# Silver at the rim of a contact disk: how pulse-reverse plating responds to a change

**Question.** A pulse-reverse program gives the rim of a silver contact disk the same net thickness as the disk average. One condition then changes, while everything not named stays fixed. Does the rim become too thick or too thin, and by how much?

## Premises and level condition

Let $q_f$ and $q_r$ be the magnitudes of the plating and dissolution charge per cycle, each divided by the disk area. The local-to-mean current ratios at the rim are $p_f$ in plating and $p_r$ in dissolution, both constant during their pulses. All charge passes through $\mathrm{Ag^+ + e^- \rightleftharpoons Ag}$, and silver is present wherever dissolution occurs. Both directions then share one silver volume per charge, $v$:

$$h_\text{rim}=v(p_fq_f-p_rq_r),\qquad \bar h=v(q_f-q_r).$$

With $r=q_r/q_f<1$, the relative rim excess is

$$e=\frac{h_\text{rim}}{\bar h}-1=\frac{(p_f-1)-r(p_r-1)}{1-r}.$$

Setting $e=0$ gives

$$r_0=\frac{p_f-1}{p_r-1},\qquad 1-r_0=\frac{p_r-p_f}{p_r-1}.$$

For $p_f>1$, a positive reverse charge requires $p_r>1$, and net growth then requires $p_r>p_f$.

The model disk has assumed ratios $p_f=$ 1.4 and $p_r=$ 2.2, so $r_0=$ 0.333.

## The changes

- **A.** $p_f$ rises by 0.1.
- **B.** $p_r$ rises by 0.1.
- **C.** The reverse pulse lasts 10% longer at the same current.
- **D.** A new cell geometry halves both $p_f-1$ and $p_r-1$.

## Predict by reasoning

**A: too thick.** The rim receives more silver, while the mean stays the same.

**B: too thin.** The rim loses more silver, while the mean stays the same. Equal steps in the two ratios act through different charges, $q_f$ and $q_r$. Since $q_r<q_f$, B has a smaller effect than A.

**C: too thin.** Rim and mean start level, but the added reverse charge removes $p_r>1$ times as much thickness at the rim as on average.

**D: still level.** The rim's surplus in plating and its surplus in dissolution both halve, so they still cancel.

## Calculate

**A.** At fixed $r=r_0$,

$$e_A=\frac{\Delta p_f}{1-r_0},$$

which is 15%.

**B.** The reverse charge carries the weight $r_0$:

$$e_B=-\frac{r_0\,\Delta p_r}{1-r_0},$$

which is −5%.

**C.** The charge ratio becomes $r=$ 0.367. Substituting $p_f-1=r_0(p_r-1)$ into $e$ gives

$$e_C=-\frac{(r-r_0)(p_r-1)}{1-r},$$

which is −6.32%. This compares the rim with the new mean thickness, which is itself 5% lower than before.

**D.** The common factor cancels in $r_0$, so $e_D=0$.

## Retune after change A

To level the rim again, insert the new $p_f$ into the level condition. The required charge ratio rises to 0.417. Since $\bar h=vq_f(1-r)$, keeping the original mean thickness per cycle requires multiplying $q_f$ by

$$\frac{1-r_0}{1-r_\text{new}},$$

which is 1.14. The stronger rim plating is thus paid for with more charge in both directions.

The relative rim excess $e$ is plotted against the charge ratio $r$ for the original disk, with $p_f=$ 1.4 and $p_r=$ 2.2, and for changes A, B and D, each curve at fixed current ratios. At $r_0$ the original curve and D cross zero together, while A lies above zero and B below; change C instead moves the disk down the original curve to $r=$ 0.367. Curve A reaches zero only at the retuned ratio $r=$ 0.417.

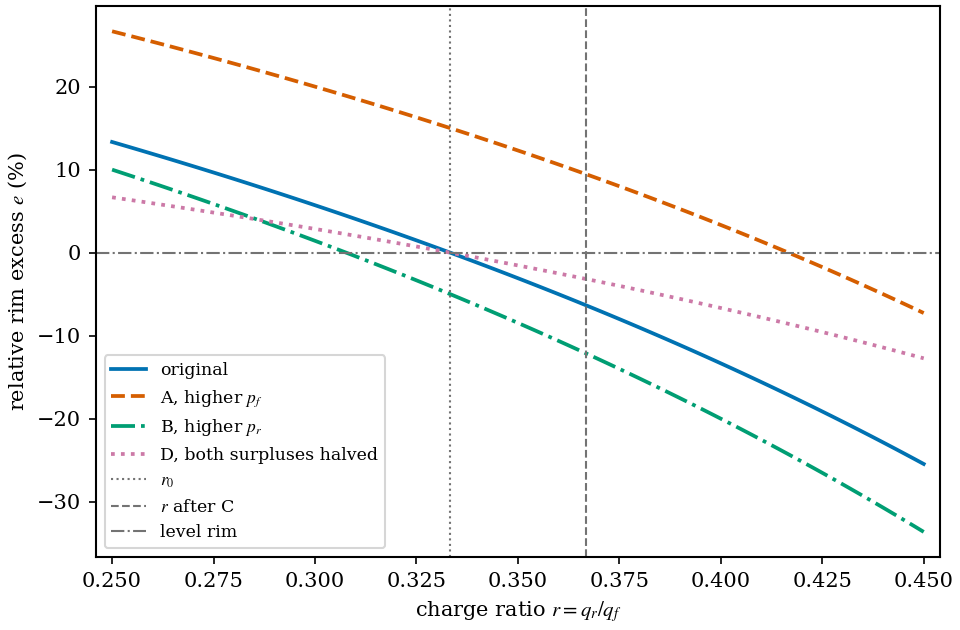

